# Appendix: Effective mass and electromechanical constant from the piezoelectric mobility of a non-degenerate InN model

## Readings and premises

Two parameters of a bulk InN model are sought: the effective mass $m$ and the angle-averaged electromechanical constant $K^2$. The readings below are made for this exercise and rounded as data are. The stated standard errors include the rounding and are independent of one another.

| Reading | Value | Standard error |
|---|---|---|
| Drift mobility $\mu$ at 200 K, in cm²/(V s) | 38800 | 800 |
| Current delay $t_d$ at 200 K, in ps | 1.71 | 0.05 |
| Drift mobility $\mu'$ at 100 K, in cm²/(V s) | 55200 | 1100 |

The delay is the low-frequency limit of the phase lag of the conduction current behind the electric field, divided by the angular frequency. The first two readings fix the two parameters, and the third tests the temperature law.

The electron density is 10¹⁴ cm⁻³ at both temperatures. The relative permittivity is assumed to be $\varepsilon_r=$ 12, with $\varepsilon=\varepsilon_r\varepsilon_0$. Temperatures are taken as free of error, and $e>0$ is the elementary charge.

The model has a parabolic, isotropic band with Maxwell–Boltzmann statistics. Electrons scatter from acoustic phonons through unscreened piezoelectric coupling alone. Phonon energies are small compared with both $k_BT$ and the electron energy, so that the phonons obey equipartition and the scattering is treated as elastic. The parameters $m$, $K^2$ and $\varepsilon$ do not depend on temperature.

## Scattering rate

Let a phonon branch $\lambda$ have displacement amplitude $u_{\mathbf q}$, density $\rho$, sound velocity $v_\lambda$ and stiffness $c_\lambda=\rho v_\lambda^2$, which includes the piezoelectric stiffening. Its longitudinal polarisation is $iqp_\lambda u_{\mathbf q}$, where $p_\lambda$ is the effective piezoelectric constant for the direction of $\mathbf q$. Without free charge the longitudinal electric displacement vanishes:

$$
-iq\varepsilon\phi_{\mathbf q}+iqp_\lambda u_{\mathbf q}=0,
\qquad
\phi_{\mathbf q}=\frac{p_\lambda u_{\mathbf q}}{\varepsilon}.
$$

In a volume $\Omega$, equipartition gives $\langle |u_{\mathbf q}|^2\rangle=k_BT/(\Omega c_\lambda q^2)$. With

$$
K^2=\left\langle\sum_\lambda\frac{p_\lambda^2}{\varepsilon c_\lambda}\right\rangle_{\text{directions}},
$$

the squared matrix element, with absorption and emission together, becomes

$$
|M_q|^2=\frac{e^2K^2k_BT}{\varepsilon\Omega q^2}.
$$

The directional average is taken here, before the transport equation is solved.

For elastic scattering through an angle $\theta$, $q^2=2k^2(1-\cos\theta)$. The factor $1-\cos\theta$ in the momentum relaxation rate therefore cancels the angular dependence of $1/q^2$. The density of final states per spin and volume is $mk/(2\pi^2\hbar^2)$, so Fermi's golden rule gives

$$
\frac1{\tau(E)}
=\frac{2\pi}{\hbar}\,\frac{e^2K^2k_BT}{\varepsilon}\,
\frac1{2k^2}\,\frac{mk}{2\pi^2\hbar^2}
=\frac{e^2K^2k_BT\,m}{2\pi\varepsilon\hbar^3k}.
$$

With $k=\sqrt{2mE}/\hbar$ this reads

$$
\tau(E)=\tau_0\sqrt{\frac{E}{k_BT}},
\qquad
\tau_0=\frac{2\sqrt2\,\pi\varepsilon\hbar^2}
{e^2K^2\sqrt{mk_BT}}.
$$

## Mobility and delay

For a field proportional to $e^{-i\omega t}$, the linearised Boltzmann equation gives

$$
\mu(\omega)=\frac em
\left\langle\!\left\langle\frac{\tau}{1-i\omega\tau}\right\rangle\!\right\rangle,
\qquad
\langle\!\langle g\rangle\!\rangle=
\frac1{\Gamma(5/2)}\int_0^\infty x^{3/2}e^{-x}g(x)\,dx,
$$

where $x=E/k_BT$. The first two moments of $\tau=\tau_0\sqrt x$ are

$$
\langle\!\langle\tau\rangle\!\rangle=
\frac{\Gamma(3)}{\Gamma(5/2)}\tau_0=\frac{8}{3\sqrt\pi}\tau_0,
\qquad
\langle\!\langle\tau^2\rangle\!\rangle=
\frac{\Gamma(7/2)}{\Gamma(5/2)}\tau_0^2=\frac52\tau_0^2.
$$

The static mobility follows from the first moment:

$$
\mu=\frac{16\sqrt{2\pi}\,\varepsilon\hbar^2}
{3eK^2m^{3/2}(k_BT)^{1/2}}.
$$

It contains $K^2$ and $m$ in the single combination $K^2m^{3/2}$, so a second kind of reading is needed to separate them. To first order in $\omega$, the phase of $\mu(\omega)$ is $\omega\langle\!\langle\tau^2\rangle\!\rangle/\langle\!\langle\tau\rangle\!\rangle$. Under the chosen sign convention a positive phase is a lag, and hence

$$
t_d=\frac{\langle\!\langle\tau^2\rangle\!\rangle}
{\langle\!\langle\tau\rangle\!\rangle}
=\frac{15\sqrt\pi}{16}\tau_0.
$$

## Inversion

The delay yields $\tau_0=16t_d/(15\sqrt\pi)$, which is 1.03 ps. Insertion into $\mu=e\langle\!\langle\tau\rangle\!\rangle/m$ gives the mass without any knowledge of the permittivity:

$$
m=\frac{128}{45\pi}\,\frac{e\,t_d}{\mu}.
$$

The expression for $\tau_0$ is then solved for the coupling:

$$
K^2=\frac{45\sqrt5\,\pi^2}{64}\,\varepsilon\hbar^2
\sqrt{\frac{\mu}{e^5t_d^3k_BT}}.
$$

The readings at 200 K give $m/m_e=$ 0.0702 and $K^2=$ 0.0299. Since $K^2$ is proportional to the assumed $\varepsilon$, the readings themselves determine $K^2/\varepsilon$. Both results belong to the model.

The plot below shows the values of $K^2$ that each reading at 200 K allows as a function of $m/m_e$, with $\varepsilon_r=$ 12 held fixed. The mobility curve, $K^2\propto m^{-3/2}$, falls more steeply than the delay curve, $K^2\propto m^{-1/2}$, and their single crossing gives the inferred pair of parameters.

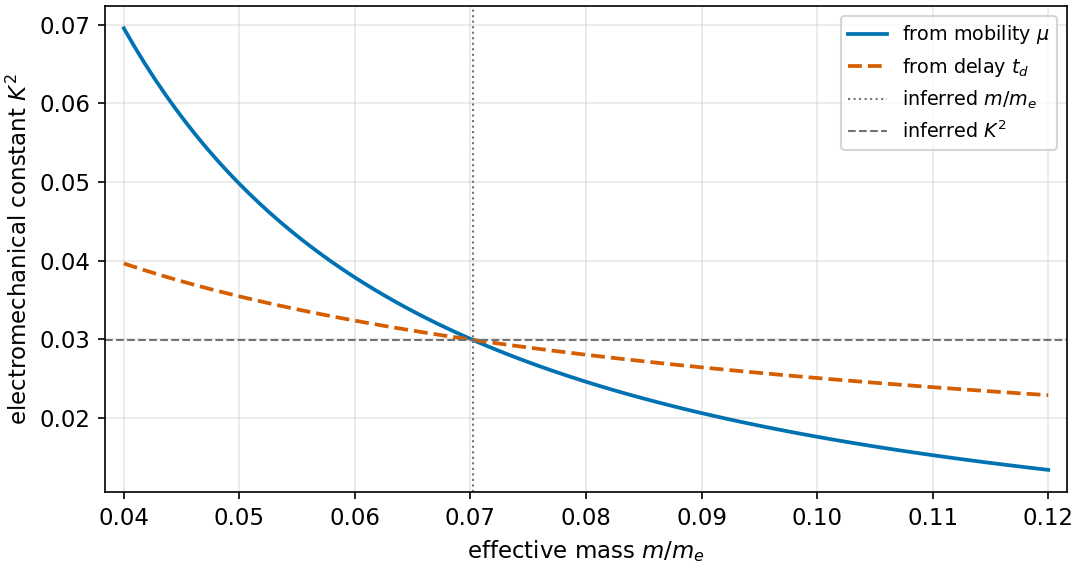

## How the errors carry through

Both inversion formulas are products of powers. Their logarithmic changes are therefore linear in those of the readings, also for finite changes:

$$
\Delta\ln m=\Delta\ln t_d-\Delta\ln\mu,
$$

$$
\Delta\ln K^2=\tfrac12\Delta\ln\mu-\tfrac32\Delta\ln t_d
+\Delta\ln\varepsilon-\tfrac12\Delta\ln T.
$$

Let $s_\mu$ and $s_t$ be the relative standard errors of $\mu$ and $t_d$, here 2.06 % and 2.92 %. With $\varepsilon$ and $T$ held fixed, independent errors give, to first order in the relative errors,

$$
s_m^2=s_\mu^2+s_t^2,
\qquad
s_K^2=\tfrac14s_\mu^2+\tfrac94s_t^2,
$$

$$
\operatorname{cov}(\ln m,\ln K^2)=-\tfrac12\left(s_\mu^2+3s_t^2\right).
$$

The results with their standard errors are

| Parameter | Value | Standard error | Relative error in % |
|---|---|---|---|
| $m/m_e$ | 0.0702 | 0.0025 | 3.6 |
| $K^2$ | 0.0299 | 0.0013 | 4.5 |

The delay supplies 94.8 % of the variance of $\ln K^2$. A more precise delay therefore improves the coupling more than the same fractional reduction of the mobility error does.

The correlation coefficient of $\ln m$ and $\ln K^2$ is −0.927. Its sign means that a delay read too long raises the mass and lowers the coupling. In the combination that sets the mobility, the delay error cancels:

$$
\Delta\ln\!\left(K^2m^{3/2}\right)=-\Delta\ln\mu
\qquad(\varepsilon,T\ \text{fixed}).
$$

This combination has a relative error of 2.06 %. If the covariance were dropped, the tabulated errors would give 7.01 % instead. A mobility recalculated from the two parameters thus needs their covariance as well as their separate errors.

## Tests of the temperature law and the statistics

With fixed parameters the model requires $\mu\propto T^{-1/2}$. From the reading at 200 K it predicts 5.49 × 10⁴ cm²/(V s) at 100 K. Writing $T'$ for the lower temperature, the exponent $r$ in $\mu\propto T^{-r}$ and its standard error are

$$
r=\frac{\ln(\mu'/\mu)}{\ln(T/T')},
\qquad
s_r=\frac{\sqrt{s_\mu^2+s_{\mu'}^2}}{\ln(T/T')}.
$$

The readings give $r=$ 0.509 with $s_r=$ 0.041. The difference from $1/2$ is smaller than $s_r$, so the third reading agrees with the model within its standard error.

The inferred mass also permits a test of the Boltzmann premise. The occupation of a state at the band edge is

$$
f(0)=\frac n2\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{3/2},
$$

which is larger at the lower temperature. There it equals 0.00111, less than one hundredth, and the electron gas is non-degenerate at both temperatures.